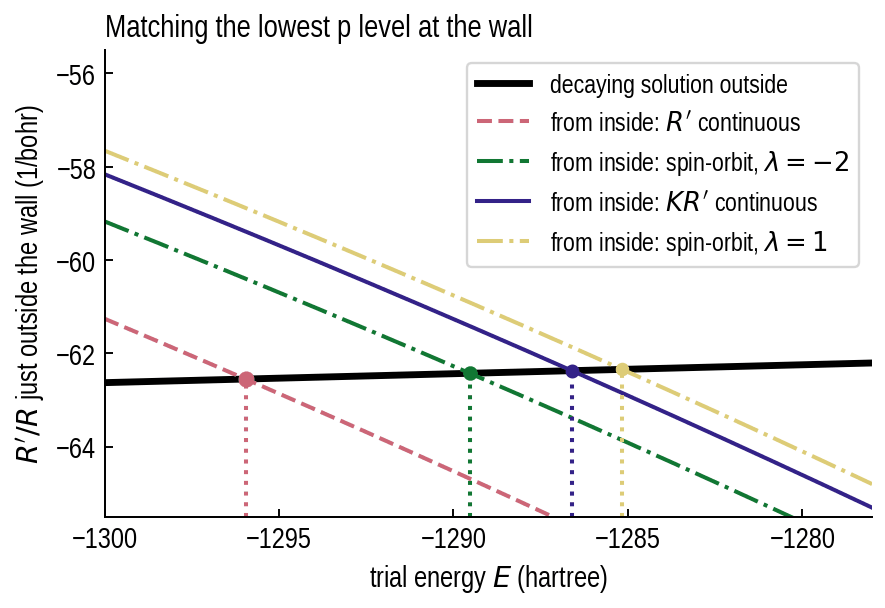

**Figure 1.** Matching of the lowest p level of a spherical model well (depth 2000 hartree, radius $a=0.1$ bohr, $V=0$ outside) in the zeroth-order regular approximation (ZORA). Black: logarithmic slope $R'/R$ of the decaying outer solution. Other curves: the regular inner solution, carried across the wall by the condition named in the legend. Here $K=(1-V/2c^2)^{-1}$ in atomic units, and $\lambda$ is the eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$: $1$ for p$_{3/2}$, $-2$ for p$_{1/2}$. Dots mark the matched levels; dotted lines project them onto the energy axis.

The wall condition enters the level search only through the curve that meets the black line in Fig. 1. Scalar ZORA requires continuous $KR'$ (dark blue). Spin-orbit coupling, which in this well acts only at the wall, shifts that curve rigidly by $\lambda\,\Delta K/a$, where $\Delta K=0.0506$ is the outward jump of $K$. The resulting change in energy depends on how steeply the curves cross. Across the 22 hartree shown, the dark blue curve falls by about 7.1 bohr$^{-1}$ while the black one rises by about 0.4 bohr$^{-1}$, a relative slope $S\approx0.34$ bohr$^{-1}$ hartree$^{-1}$. One unit of $\lambda$ therefore moves the level by $0.506/0.34\approx1.5$ hartree, and the horizontal distance between the green and yellow dots corresponds to three such units. The same slope measures the normalized amplitude at the wall: since $S=2/[a^2R(a)^2]$ at the scalar crossing, the graph gives $R(a)\approx24$ bohr$^{-3/2}$ without an integration of the wave function. A level with little amplitude at the wall would show a steep crossing and respond weakly to the choice of condition.

Keeping the Schrödinger condition, continuous $R'$, can be placed on the same scale. It imposes $[KR']=\Delta K\,R'$, where the bracket denotes the outward jump, whereas the spin-orbit condition is $[KR']=\lambda\,\Delta K\,R/a$. At the matched energy the two coincide for an effective $\lambda_{\rm eff}=aR'/R$, which is the ordinate of the salmon dot multiplied by 0.1 bohr. Its magnitude is more than three times that of the p$_{1/2}$ eigenvalue, and its sign is the same, which places the salmon level beyond the green one on the low-energy side. An incorrect slope condition thus acts as a spurious attractive shell at the wall, and here its effect exceeds the entire spin-orbit splitting. The correct condition removes this matching error but not that of ZORA itself: both spin-orbit levels remain about 20 hartree below their Dirac counterparts, while their splitting is only 7% too small.